A model harmonic crystal (atomic mass 50 u, 100 K) scatters neutrons incoherently, and its first spectrum has intensity at an energy loss of 26.5 meV. Either a vibrational mode lies there, or several phonons of other energies add up to it. A second momentum transfer $Q$ can decide.

At fixed energy and temperature, $n$-phonon scattering varies as $Q^{2n}e^{-2W}$, with $2W\propto Q^2$. Match both explanations to the first spectrum at $Q_0$ and divide. The Debye–Waller factor $e^{-2W}$ cancels:

$$R=\frac{S_{\text{several}}}{S_{\text{one}}}=\sum_{n\ge2}p_n\left(\frac{Q}{Q_0}\right)^{2n-2},\qquad p_n\ge0,\quad \sum_{n\ge2} p_n=1.$$

Here $p_n$ is the $n$-phonon share of $S_{\text{several}}$ at $Q_0$. Every term has at least the power 2, so $R\ge(Q/Q_0)^2$ for $Q>Q_0$.

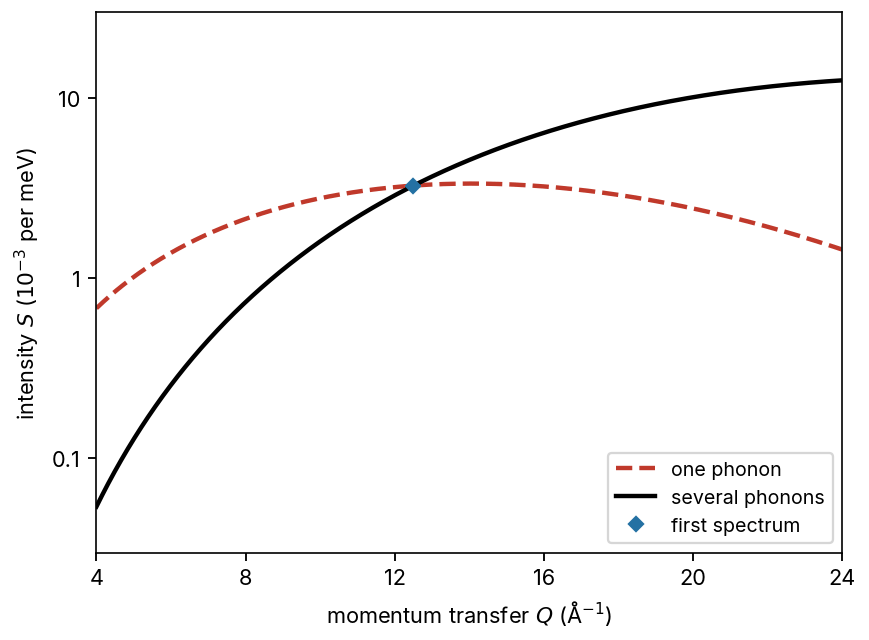

Test this at $Q=20$ Å$^{-1}$. With $Q_0=12.5$ Å$^{-1}$ the bound is $1.6^2=2.56$, and the curves give $R\approx10/2.4\approx4$. Two phonons alone would give exactly 2.56; the excess comes from higher orders.

Now plan the second spectrum, on the same intensity scale. Follow the dashed curve over its maximum until it is back at the height of the diamond, and measure well to the right of that $Q$, say at 20 Å$^{-1}$. There a pure one-phonon signal is weaker than in the first spectrum, a pure several-phonon signal stronger. A signal above the dashed curve, but less than 2.56 times as high, must be a mixture, whatever the $p_n$.